# Axial length of an ammonium chloride plug in a cooling exhaust

## Statement

An exhaust gas that carries ammonia and hydrogen chloride along a cooling tube deposits ammonium chloride from its dew point $T_d$ onward. Let $z$ be the distance downstream of the dew point, $G=-dT/dz$ the axial cooling gradient and $R$ the molar gas constant. Let $H$ and $S$ be the standard enthalpy and entropy of the sublimation

$$\mathrm{NH_4Cl(s)\rightarrow NH_3(g)+HCl(g)},$$

counted per mole of solid, that is, for two moles of gas. With NH₃ in excess and local equilibrium, the amount $w$ deposited per unit time and unit tube length is zero for $z<0$. For $z\ge 0$, to leading order in $RT_d/H$ at fixed $z/L$, it is

$$w(z)\simeq\frac{B_0}{L}\,e^{-z/L},\qquad L=\frac{RT_d^{2}}{HG},\tag{1}$$

where $B_0$ is the entering molar flow of HCl. A tube of radius $a$, filled by a deposit of molar volume $V_m$, closes at the dew point after the time

$$t_c=\frac{\pi a^{2}L}{V_mB_0}.\tag{2}$$

## Premises and notation

1. **Flow.** A steady ideal-gas mixture of NH₃, HCl and an inert carrier flows at uniform total pressure $P$. Axial transport is by the flow, and axial diffusion is left out.
2. **Solid.** The one reaction of the model is the sublimation above and its reverse. The solid is pure, has unit activity and stays at the section where it forms. $H>0$ and $S$ are independent of temperature.
3. **Temperature.** Gas and wall share the prescribed temperature $T(z)=T_d-Gz$, with constant $G>0$, up to the end of the cooling section at $z_e<T_d/G$.
4. **Local equilibrium.** The composition is uniform over each cross section. The solid forms without supersaturation, and wherever it forms the gas is in equilibrium with it.
5. **Excess of ammonia.** The entering HCl flow is small compared with the entering NH₃ flow.
6. **Large enthalpy.** The number $\beta=H/(RT_d)$ exceeds 2, and the exponential in (1) is the leading term for large $\beta$.

The molar flows of NH₃, of HCl and of all gas together are $A$, $B$ and $N$. The subscript 0 marks their values upstream of the deposit, and $p^\circ$ is the standard pressure. Problems 1 and 2 use premises 1 to 4. Problems 3 to 5 add the last two premises, Problem 6 replaces premise 4 by a transfer law, and Problem 7 applies the results to a bulk-growth exhaust.

## Problem 1. The dew point

Define the reaction quotient of the gas by

$$Q=\frac{p_{\mathrm{NH_3}}\,p_{\mathrm{HCl}}}{(p^\circ)^2}=\left(\frac{P}{p^\circ}\right)^{2}\frac{AB}{N^{2}}.\tag{3}$$

Show that, for $S>R\ln Q_0$, deposition begins at

$$T_d=\frac{H}{S-R\ln Q_0}.\tag{4}$$

Find the new dew point when $Q_0$ is multiplied by a factor $s$.

**Solution.** The partial pressures are $PA/N$ and $PB/N$, which gives the second form in (3). Each gas has the chemical potential $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$, and the solid has its standard value. The Gibbs energy of sublimation is therefore

$$\Delta_rG=H-TS+RT\ln Q=RT\ln\frac{Q}{K},$$

with the equilibrium constant

$$\ln K(T)=\frac{S}{R}-\frac{H}{RT},\qquad \frac{d\ln K}{dT}=\frac{H}{RT^{2}}.\tag{5}$$

The second relation is the van 't Hoff equation. Since $H>0$, $K$ falls as the gas cools. In the hot part of the tube $K>Q_0$, so $\Delta_rG<0$: solid would sublime there, none forms, and the gas keeps its entering composition. Deposition begins where $K$ has fallen to $Q_0$. Solving $\ln K(T_d)=\ln Q_0$ for $T_d$ gives (4).

Written as $1/T_d=(S-R\ln Q_0)/H$, equation (4) shows that the factor $s$ lowers $1/T_d$ by $(R/H)\ln s$. For $\ln s<\beta$ the new dew point is

$$T_d'=\frac{T_d}{1-(\ln s)/\beta}.\tag{6}$$

A richer gas thus starts to deposit at a higher temperature, which lies farther upstream.

## Problem 2. The deposition rate from the mole balance

Without assuming an excess of either reactant, show that for $z\ge0$

$$w=-\frac{dB}{dz}=\frac{HG}{RT^{2}}\,\frac{B}{\chi},\qquad \chi=1+\frac{B}{A}-\frac{4B}{N}.\tag{7}$$

Show also that $\chi>0$, and that $|\chi-1|<3B_0/A_0$ when $A_0>B_0$.

**Solution.** Let $X(z)$ be the amount of solid formed per unit time between the dew point and $z$. Each mole of solid removes one mole of each reactant and hence two moles of gas:

$$A=A_0-X,\qquad B=B_0-X,\qquad N=N_0-2X.\tag{8}$$

It follows that $w=dX/dz=-dB/dz$, that $dA=dB$ and that $dN=2\,dB$. The logarithmic differential of (3) at constant $P$ is

$$d\ln Q=\frac{dA}{A}+\frac{dB}{B}-\frac{2\,dN}{N}=\left(\frac1A+\frac1B-\frac4N\right)dB=\chi\,\frac{dB}{B}.$$

Local equilibrium means $Q=K(T(z))$ at every $z\ge0$. With (5) and $dT/dz=-G$,

$$\frac{d\ln Q}{dz}=-\frac{HG}{RT^{2}}.$$

Equating the two expressions for $d\ln Q/dz$ gives (7). The term $B/A$ in $\chi$ comes from the consumption of ammonia. The term $-4B/N$ comes from the shrinking of the total flow, which raises the mole fractions of the reactants that remain.

For the sign, $(A-B)^2\ge0$ gives $1/A+1/B\ge4/(A+B)$. The carrier makes $N>A+B$, so $1/A+1/B>4/N$ and $\chi>0$. Hence $w>0$: the cooling gas deposits solid at every section beyond the dew point.

For the bound, $N>A$ gives $0<4B/N<4B/A$, so that

$$-\frac{3B}{A}<\chi-1<\frac{B}{A}.$$

When $A_0>B_0$, the ratio $B/A=(B_0-X)/(A_0-X)$ decreases as $X$ grows, and it cannot exceed $B_0/A_0$. Therefore $|\chi-1|<3B_0/A_0$ along the whole deposit. Premise 5 is the limit $B_0/A_0\to0$, in which $\chi\to1$.

## Problem 3. The profile with ammonia in excess

Put $\chi=1$ and $u=z/L$, with $L$ from (1). Show that

$$\frac{B}{B_0}=\exp\!\left(-\frac{u}{1-u/\beta}\right),\qquad w=\frac{B_0}{L}\,\frac{1}{(1-u/\beta)^{2}}\exp\!\left(-\frac{u}{1-u/\beta}\right).\tag{9}$$

Prove that $w$ is largest at the dew point, obtain the exponential law (1), and find the first correction to $B/B_0$. Compare the length with that for a dilute equimolar gas.

**Solution.** With $\chi=1$, equation (7) reads $d\ln B/dz=-HG/(RT^2)$. Since $d(1/T)/dz=G/T^2$, it integrates to

$$\ln\frac{B}{B_0}=-\frac{H}{R}\left(\frac1T-\frac1{T_d}\right).$$

The definitions of $L$ and $\beta$ give $GL=T_d/\beta$, so the temperature is $T=T_d(1-u/\beta)$. Premise 3 keeps $u<\beta$. Then

$$\frac{H}{R}\left(\frac1T-\frac1{T_d}\right)=\beta\left(\frac{1}{1-u/\beta}-1\right)=\frac{u}{1-u/\beta},\tag{10}$$

which proves the first formula of (9). The second follows from (7), because $HG/(RT^2)=1/[L(1-u/\beta)^2]$.

To locate the maximum, take the logarithmic derivative of $w=HGB/(RT^2)$:

$$\frac{d\ln w}{dz}=\frac{2G}{T}-\frac{HG}{RT^{2}}=-\frac{G}{T}\left(\frac{H}{RT}-2\right).$$

Downstream of the dew point $H/(RT)\ge\beta>2$, so this derivative is negative. The rate jumps from zero to $w(0)=B_0/L$ at the dew point and decreases from there on.

For $\beta\to\infty$ at fixed $u$, the factor $1-u/\beta$ tends to 1, and (9) becomes $B=B_0e^{-u}$ and $w=(B_0/L)e^{-u}$. This proves (1). The length $L$ is the distance over which the gas cools by $RT_d^2/H$, the interval that lowers $K$ by a factor $e$ in this limit.

For the first correction, expand $u/(1-u/\beta)=u+u^2/\beta+O(\beta^{-2})$:

$$\frac{B}{B_0}=e^{-u}-\frac{u^{2}e^{-u}}{\beta}+O(\beta^{-2}).\tag{11}$$

The function $u^2e^{-u}$ has its maximum $4/e^2$ at $u=2$. To first order in $1/\beta$, the exponential law therefore overstates the HCl flow by at most the fraction $4/(e^2\beta)$ of the entering flow.

In a dilute equimolar gas $A=B$ and $B/N\to0$, so $\chi\to2$. Equation (7) then gives half the logarithmic slope, and the decay length is $2L$. The two partial pressures share the fall of $K$ equally in that case, whereas with ammonia in excess the HCl pressure takes all of it.

## Problem 4. The length that collects a given fraction

Show that a fraction $f$ of the entering HCl has been deposited at the distance

$$z_f=\frac{L\lambda}{1+\lambda/\beta},\tag{12}$$

where, for $A_0\ge B_0$,

$$\lambda=-\ln(1-f)-\ln\!\left(1-\frac{fB_0}{A_0}\right)+2\ln\!\left(1-\frac{2fB_0}{N_0}\right).\tag{13}$$

Give the forms that follow from premises 5 and 6.

**Solution.** Put $X=fB_0$ in (8) and insert the flows in (3):

$$\frac{Q}{Q_0}=\frac{(1-f)\,(1-fB_0/A_0)}{(1-2fB_0/N_0)^{2}}.$$

The quantity $\lambda$ in (13) is thus $\ln(Q_0/Q)$. Local equilibrium makes it equal to $\ln[K(T_d)/K(T)]$, which by (5) is the left side of (10). Equation (10) rests on the linear temperature field and holds for any composition, so

$$\lambda=\frac{u}{1-u/\beta}.$$

Solving for $u$ gives $u=\lambda/(1+\lambda/\beta)$, which is (12). The fraction $f$ is collected inside the cooling section if $z_f\le z_e$.

With ammonia in excess, $B_0/A_0\to0$, and $B_0/N_0\to0$ follows because $N_0>A_0$. The last two terms of (13) vanish and leave $\lambda=-\ln(1-f)$. If $\beta$ is large as well, (12) reduces to

$$z_f\simeq L\ln\frac{1}{1-f}.\tag{14}$$

In the excess limit, (14) exceeds (12) by the factor $1+\lambda/\beta$. The cause is the slope $H/(RT^2)$ of $\ln K$, which steepens as the gas cools. In all three forms $z_f$ is proportional to $1/G$ at fixed entering composition and pressure.

## Problem 5. Closure of the tube

The tube has radius $a$ and is clean at $t=0$. The deposit grows as a concentric layer of constant molar volume $V_m$. Take the pressure, the entering flows and the temperature field as unchanged while the bore narrows. Prove (2) for ammonia in excess, and show that $L$ is the length of the solid cylinder into which the deposit could be packed at closure, if all the HCl is collected.

**Solution.** The rate (9) does not contain the radius of the bore, so it stays constant in time. A slice of length $dz$ gains the volume $V_mw\,t\,dz$ in the time $t$. Its open radius $\rho$ obeys

$$\pi\rho^{2}(z,t)=\pi a^{2}-V_m\,w(z)\,t.\tag{15}$$

The bore closes first where $w$ is largest. By Problem 3 that is at $z=0$, where $w=B_0/L$. Setting $\rho=0$ there gives (2). Before closure, the narrowest section has the radius $\rho(0,t)=a\sqrt{1-t/t_c}$.

The volume of the deposit at closure is

$$V_m t_c\int_0^{z_e}w\,dz=V_mt_c\,[B_0-B(z_e)]=\pi a^{2}L\left[1-\frac{B(z_e)}{B_0}\right].$$

When the escaping fraction $B(z_e)/B_0$ tends to zero, this is the volume $\pi a^2L$ of a cylinder of radius $a$ and length $L$. The amount of salt that the tube takes up before it closes is then $\pi a^2L/V_m$, and a longer cooling section at the same gradient does not raise it.

Inserting $L$ in (2) gives the condition for the bore to stay open through a run of duration $t_r$:

$$\frac{a^{2}}{G}>\frac{V_mB_0H\,t_r}{\pi RT_d^{2}}.\tag{16}$$

## Problem 6. The condition for local equilibrium

Replace premise 4 as follows. The solid forms on the wall, the gas at the wall is in equilibrium with it, and HCl reaches the wall with the transfer coefficient $k_m=\mathrm{Sh}\,D/(2\rho)$. The Sherwood number $\mathrm{Sh}$, the diffusivity $D$ and the volumetric flow $\dot V=N_0RT_d/P$ are taken as constant. Keep premises 5 and 6 in their limiting form, so that the equilibrium flow is $B_{\rm eq}=B_0e^{-z/L}$ and the section may be extended to infinity. Show that

$$w=B_0\,\frac{e^{-z/L}-e^{-z/\ell}}{L-\ell},\qquad \ell=\frac{\dot V}{\pi\,\mathrm{Sh}\,D}.\tag{17}$$

For $r=\ell/L<1$, find the mean position of the deposit, the peak rate and the closure time.

**Solution.** The flow-averaged HCl concentration is $B/\dot V$, and the concentration at the wall is $B_{\rm eq}/\dot V$. The wall area per unit length is $2\pi\rho$, so

$$w=-\frac{dB}{dz}=2\pi\rho\,k_m\frac{B-B_{\rm eq}}{\dot V}=\frac{B-B_{\rm eq}}{\ell}.$$

The open radius cancels, and $w$ is again constant in time. No solid forms upstream of the dew point, so $B(0)=B_0$. The linear equation has the particular solution $B_0Le^{-z/L}/(L-\ell)$ and the homogeneous solution $e^{-z/\ell}$. The combination that meets the initial value is

$$B=B_0\,\frac{Le^{-z/L}-\ell e^{-z/\ell}}{L-\ell},$$

and its negative derivative is (17). The mean position of the deposit is

$$\bar z=\frac{1}{B_0}\int_0^\infty z\,w\,dz=\frac{L^{2}-\ell^{2}}{L-\ell}=L+\ell.$$

The rate now starts from zero at the dew point. Its derivative vanishes where $e^{-z/\ell}=r\,e^{-z/L}$, which gives the position and height of the peak:

$$z_*=L\,\frac{r\ln(1/r)}{1-r},\qquad w_*=\frac{B_0}{L}\,e^{-z_*/L}=\frac{B_0}{L}\,r^{\,r/(1-r)}.\tag{18}$$

By (15) the tube closes at $z_*$ after the time $t_c\,r^{-r/(1-r)}$, which is longer than $t_c$. As $r\to0$, the peak moves to the dew point, its height tends to $B_0/L$, and (17) tends to (1) at every $z>0$. In this transfer model, local equilibrium is therefore the limit $\ell\ll L$, reached by a slow flow or a gentle gradient.

## Problem 7. A bulk-growth exhaust

The exhaust of a hydride vapour epitaxy reactor for bulk nitride growth is modelled by premises 1 to 6. It carries 0.002 mol/s of gas at 100 kPa, with mole fractions 0.5 of NH₃ and 0.02 of HCl. The tube has a radius of 2 cm and cools at 1 K/cm over a length of 100 cm beyond the dew point. The standard pressure is 100 kPa.

The salt is a model solid with the assumed values $H$ = 170 kJ/mol, $S$ = 260 J/(mol K) and $V_m$ = 35 cm³/mol. For wall transfer, assume $\mathrm{Sh}$ = 4 and $D$ = 2 cm²/s. All results below belong to this model.

(a) Find the dew point and the plug length.

(b) Find the distances that collect the fractions 0.5, 0.9 and 0.99 of the HCl.

(c) Decide whether the tube stays open through a run of 100 h, and find the radius or gradient at which it just does.

(d) Find the effect of doubling the HCl flow at fixed NH₃ flow and total flow.

(e) Find the effect of finite wall transfer.

**Solution.**

(a) Equation (3) gives $Q_0$ = 0.0100, and (4) gives $T_d$ = 570 K. Then $\beta$ = 35.9, which exceeds 2 as premise 6 requires. The temperature interval $RT_d^2/H$ is 15.9 K, and division by the gradient gives the plug length

**$L$ = 15.9 cm.**

The entering HCl flow is $B_0$ = 4.00 × 10⁻⁵ mol/s, so the rate at the dew point is $B_0/L$ = 2.52 × 10⁻⁴ mol/(m s). The ratio $B_0/A_0$ is 0.0400, and $\chi$ = 0.960 at the dew point. By (7), the full mole balance raises the rate there by 4.2 % above its value in the excess limit.

(b) The table compares the exponential law (14), the excess limit of (12), and the full mole balance, (12) with (13). The last column is the temperature at the distance given by the full balance.

| Fraction $f$ | Exponential law (cm) | Excess limit (cm) | Full balance (cm) | Temperature (K) |
|---|---|---|---|---|
| 0.5 | 11.0 | 10.8 | 10.5 | 559 |
| 0.9 | 36.6 | 34.4 | 33.9 | 536 |
| 0.99 | 73.2 | 64.8 | 64.3 | 506 |

All these distances lie within the cooling section, and in each row the exponential law gives the longest. By (11), its largest error in the HCl flow, relative to the excess limit, is about 1.5 % of $B_0$. By (9), the fraction of the HCl that leaves the section is 4.8 × 10⁻⁴.

(c) Equation (2) gives $t_c$ = 39.6 h, so the tube closes before the run ends. At closure it holds 200 cm³ of deposit. By (16), it stays open through the run if the radius exceeds 3.18 cm at the given gradient, or if the gradient is below 0.396 K/cm at the given radius. At that gradient the fraction 0.99 is collected after 162 cm according to the full balance, so the cooling section would have to be lengthened to collect it. The wider tube leaves all the distances of the table unchanged.

(d) Doubling $B_0$ at fixed $A_0$ and $N_0$ doubles $Q_0$. Equation (6) with $s=2$ gives a dew point of 581 K. With the same linear temperature field continued upstream, the front of the deposit moves upstream by 11.2 cm. In the excess limit the plug length, proportional to $T_d^2$, grows to 16.5 cm, and the closure time falls to 20.6 h. The doubled load thus lengthens the plug by 4.0 % and nearly halves the time to closure.

(e) For the original flows, the volumetric flow is 94.8 cm³/s, so $\ell$ = 3.77 cm and $r$ = 0.237. By (18), the peak lies 7.11 cm behind the dew point, and its height is 0.639 times $B_0/L$. The mean position of the deposit moves from $L$ = 15.9 cm to $L+\ell$ = 19.7 cm. The closure time rises from 39.6 h to 62.0 h, which is still shorter than the run. Since finite transfer lowers the peak rate, a tube sized by (16) from the equilibrium length $L=RT_d^2/(HG)$ stays open through the run in the transfer model as well.

The step from local equilibrium to finite wall transfer changes the profile mainly near the dew point, as the plot of $w$ in units of $B_0/L$ shows for $L$ = 15.9 cm, $\beta$ = 35.9 and $\ell$ = 3.77 cm. The two equilibrium profiles, the exponential law (1) and the excess limit (9), nearly coincide and are largest at $z=0$. The transfer profile (17) starts from zero and reaches only 0.639 times that height, at $z_*$ = 7.11 cm, so the tube closes later and farther downstream.

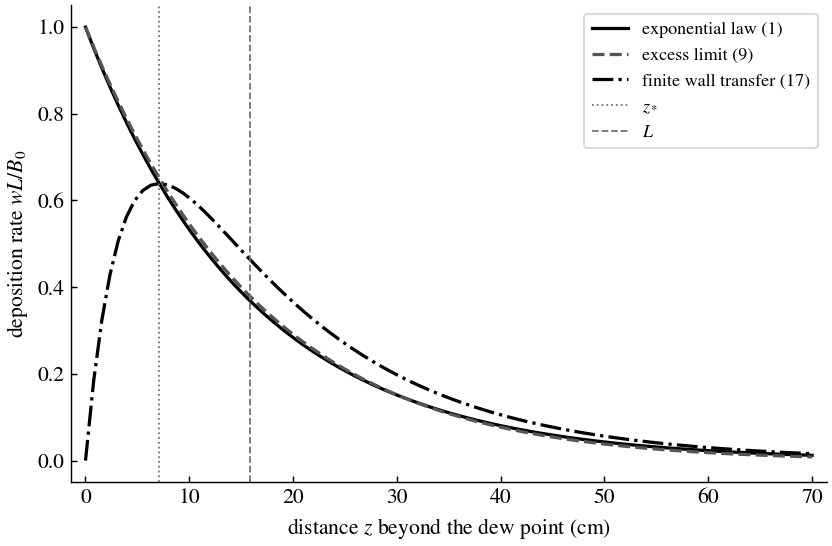

